# Does the CET floor stay put when I thin the dielectric?

**Question**

My stack is Si / 2 nm SiON / n⁺ polysilicon, biased in inversion. I split its capacitance-equivalent thickness into

$$
\mathrm{CET}=\varepsilon_{\rm ref}\left[\sum_i\frac{t_i}{\varepsilon_i}+\frac1{C_s}+\frac1{C_g}\right],
$$

with $C_s$ for the channel and $C_g$ for the gate. I evaluated the last two terms at the present thickness and took their sum as the floor I would approach by thinning the SiON. The gate voltage stays the same throughout. Is that floor right?

**Answer**

The budget is right at each bias point, but the floor you read from it is too low. You assumed that $C_g$ keeps its value while the dielectric gets thinner. At fixed gate voltage, thinning raises the charge, which widens the depletion layer in the polysilicon and increases $1/C_g$. To first order, the fraction of the expected CET reduction that you lose equals the gate's share of the CET budget.

## Where the assumption enters

Conventions: $\varepsilon$ denotes an absolute permittivity, $\varepsilon_{\rm ref}$ is the SiO₂ reference permittivity, and capacitances and charges are per unit area. The gate carries charge $+Q$ and the silicon $-Q$. There is no fixed charge in the dielectric or at its interfaces, and all charges follow the small signal quasi-statically.

The gate voltage divides as

$$
V_G-V_{FB}=\psi_s(Q)+\frac{Q\,t}{\varepsilon_d}+\psi_p(Q),
$$

where $t$ and $\varepsilon_d$ belong to the SiON, $\psi_s$ is the band bending in the channel, and $\psi_p$ is the potential drop in the gate. Differentiating with respect to $Q$ gives

$$
\frac1C=\frac{dV_G}{dQ}=\frac{t}{\varepsilon_d}+\frac1{C_s}+\frac1{C_g},
\qquad \frac1{C_s}=\frac{d\psi_s}{dQ},\quad \frac1{C_g}=\frac{d\psi_p}{dQ}.
$$

Multiplication by $\varepsilon_{\rm ref}$ gives your budget. Nothing so far requires $C_g$ to be constant. That assumption enters when you change $t$ and carry over the old value of $1/C_g$, although $Q$ has changed.

## The gate term depends on charge

Take a uniform density $N$ of ionised donors in the gate, fully depleted of electrons over a width $W$. Then $Q=qNW$. The field rises linearly from zero at the depletion edge to $qNW/\varepsilon_{\rm Si}$ at the dielectric, so

$$
\psi_p=\frac{qNW^2}{2\varepsilon_{\rm Si}}=\frac{Q^2}{2qN\varepsilon_{\rm Si}},
\qquad
\frac1{C_g}=\frac{Q}{qN\varepsilon_{\rm Si}}=\frac{W}{\varepsilon_{\rm Si}}.
$$

To isolate this effect, keep the channel term constant: $\psi_s=\psi_0+Q/C_s$ over the range of charge considered. Define the drive $U=V_G-V_{FB}-\psi_0$, which is fixed when $V_G$ is fixed. Also define three lengths:

- $a=\varepsilon_{\rm ref}(t/\varepsilon_d+1/C_s)$, the dielectric and channel terms together;
- $G=\varepsilon_{\rm ref}/C_g$, the gate term;
- $g=\varepsilon_{\rm ref}\sqrt{2U/(qN\varepsilon_{\rm Si})}$, which is independent of $t$.

The voltage balance is now

$$
U=\frac{a}{\varepsilon_{\rm ref}}\,Q+\frac{Q^2}{2qN\varepsilon_{\rm Si}}.
$$

Multiplying by $2\varepsilon_{\rm ref}^2/(qN\varepsilon_{\rm Si})$ turns it into $g^2=2aG+G^2$. Adding $a^2$ to both sides completes the square:

$$
(a+G)^2=a^2+g^2
\quad\Longrightarrow\quad
\boxed{\mathrm{CET}=\sqrt{a^2+g^2}}
$$

The sum $a+G$ still holds, but $G$ itself depends on $a$. In the limit $N\to\infty$, $g$ vanishes and $\mathrm{CET}=a$.

## The first correction

Let the subscript 0 mark the starting stack, and let thinning remove an equivalent thickness $\delta=\varepsilon_{\rm ref}(t_0-t)/\varepsilon_d$. With $G$ frozen you would expect $\mathrm{CET}_0-\delta$. Expanding the boxed result at fixed $U$ gives

$$
\mathrm{CET}=\mathrm{CET}_0-\delta+\frac{G_0}{\mathrm{CET}_0}\,\delta
+\frac{g^2}{2\,\mathrm{CET}_0^3}\,\delta^2+\dots
$$

The third term is the first correction. It follows from the slope $d\,\mathrm{CET}/da=a/\mathrm{CET}=1-G/\mathrm{CET}$. The second derivative, $g^2/\mathrm{CET}^3$, is positive, so the first correction underestimates the full one.

As $t\to0$, $a$ tends to $s=\varepsilon_{\rm ref}/C_s$. The two floors are therefore

$$
\text{frozen gate term: } s+G_0,
\qquad
\text{fixed gate voltage: } \sqrt{s^2+g^2}.
$$

Since $G$ grows as $a$ shrinks, the second floor is higher. Your value remains a lower bound, but thinning at fixed voltage does not reach it.

## How large it is in your stack

For silicon I use the relative permittivity 11.7 (compiled value, Ioffe Institute, 300 K), in both channel and gate. The other inputs are assumed parameters of a model stack:

- relative permittivities of 3.9 for the SiO₂ reference and 5 for the SiON;
- a channel term equivalent to 1 nm of silicon, so $C_s=\varepsilon_{\rm Si}/z_s$ with $z_s$ equal to that thickness;
- an active donor density of 10²⁰ cm⁻³ in the gate;
- a drive $U$ of 1 V.

The starting budget is then 1.56 nm from the SiON, 0.333 nm from the channel and 0.348 nm from the gate, for a CET of 2.24 nm. The gate depletion width is 1.04 nm.

The gate's share is 15.5 %, and this is the fraction of the expected reduction lost to first order. Thinning the SiON to 1.5 nm should save 0.390 nm of CET if the gate term is frozen. The first correction takes back 0.0605 nm of that, and the full correction 0.0718 nm.

| SiON thickness (nm) | CET, gate term frozen (nm) | CET with first correction (nm) | CET, full model (nm) |
|---:|---:|---:|---:|
| 2 | 2.24 | 2.24 | 2.24 |
| 1.5 | 1.85 | 1.91 | 1.92 |
| 1 | 1.46 | 1.58 | 1.64 |
| 0 (limit) | 0.681 | 0.923 | 1.24 |

The last row is the mathematical limit of the capacitance model. There the floor rises by 0.563 nm, and the first correction supplies less than half of that rise. For the floor, use the square root.

CET is plotted against the SiON thickness $t$ for the model stack, with the drive $U$ = 1 V, the donor density $N$ = 10²⁰ cm⁻³ and the channel term $s$ = 0.333 nm held fixed in the full model. The three curves meet at the starting thickness of 2 nm and spread apart as the SiON is thinned. The full model bends away from both straight lines and ends at the highest floor.

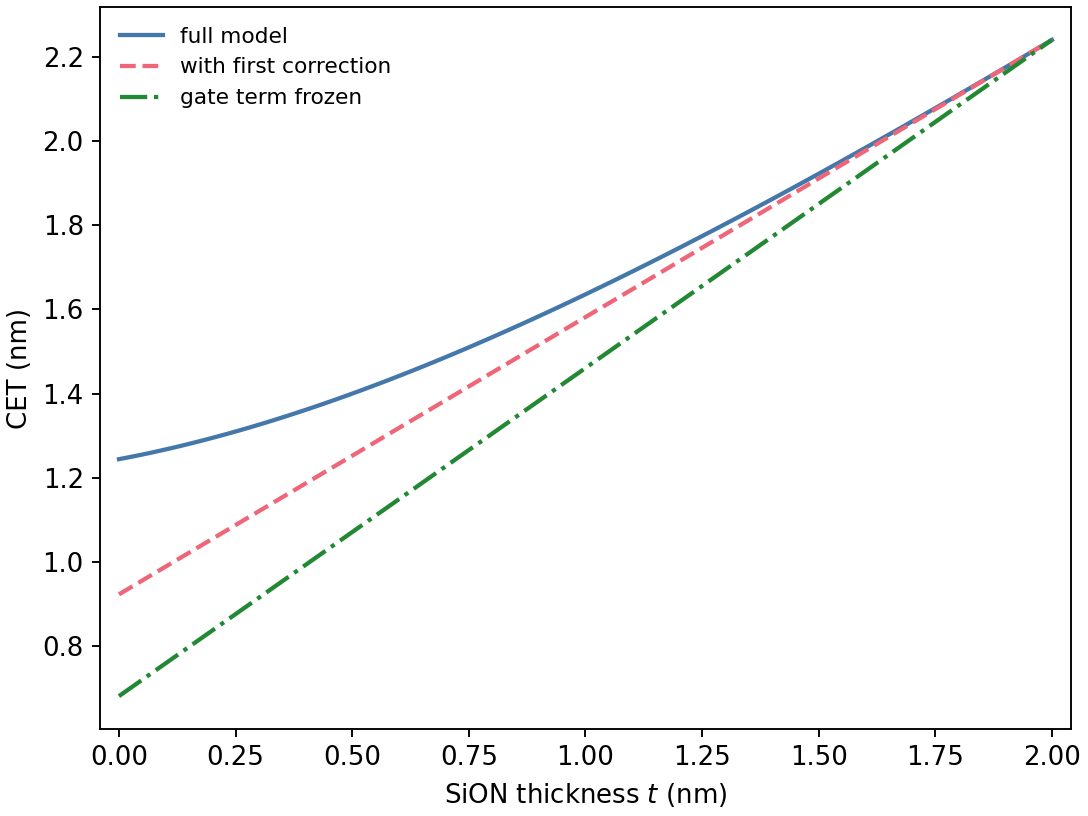

The gate model leaves out holes, so its band bending needs a check. It is largest in the zero-thickness limit, where $\psi_p$ is 0.577 V. Assume that the Fermi level in the gate bulk lies at or above the conduction-band edge, and take the silicon gap as 1.12 eV (compiled value, Wing 2021, 300 K). The valence-band edge at the dielectric then lies at least 0.543 eV below the Fermi level. This exceeds $10k_BT$, so the hole occupation of each valence state there is below $e^{-10}$.

## When your original reading works

Hold the charge fixed instead of the gate voltage. Then $G$ stays at $G_0$, and each nanometre of equivalent thickness removed lowers the CET by one nanometre. This requires reducing the drive by

$$
\Delta U=\frac{Q_0\,(t_0-t)}{\varepsilon_d}.
$$

For thinning to 1.5 nm, that is 0.189 V in this model. So your floor belongs to thinning at constant charge, while $\sqrt{s^2+g^2}$ belongs to thinning at constant gate voltage.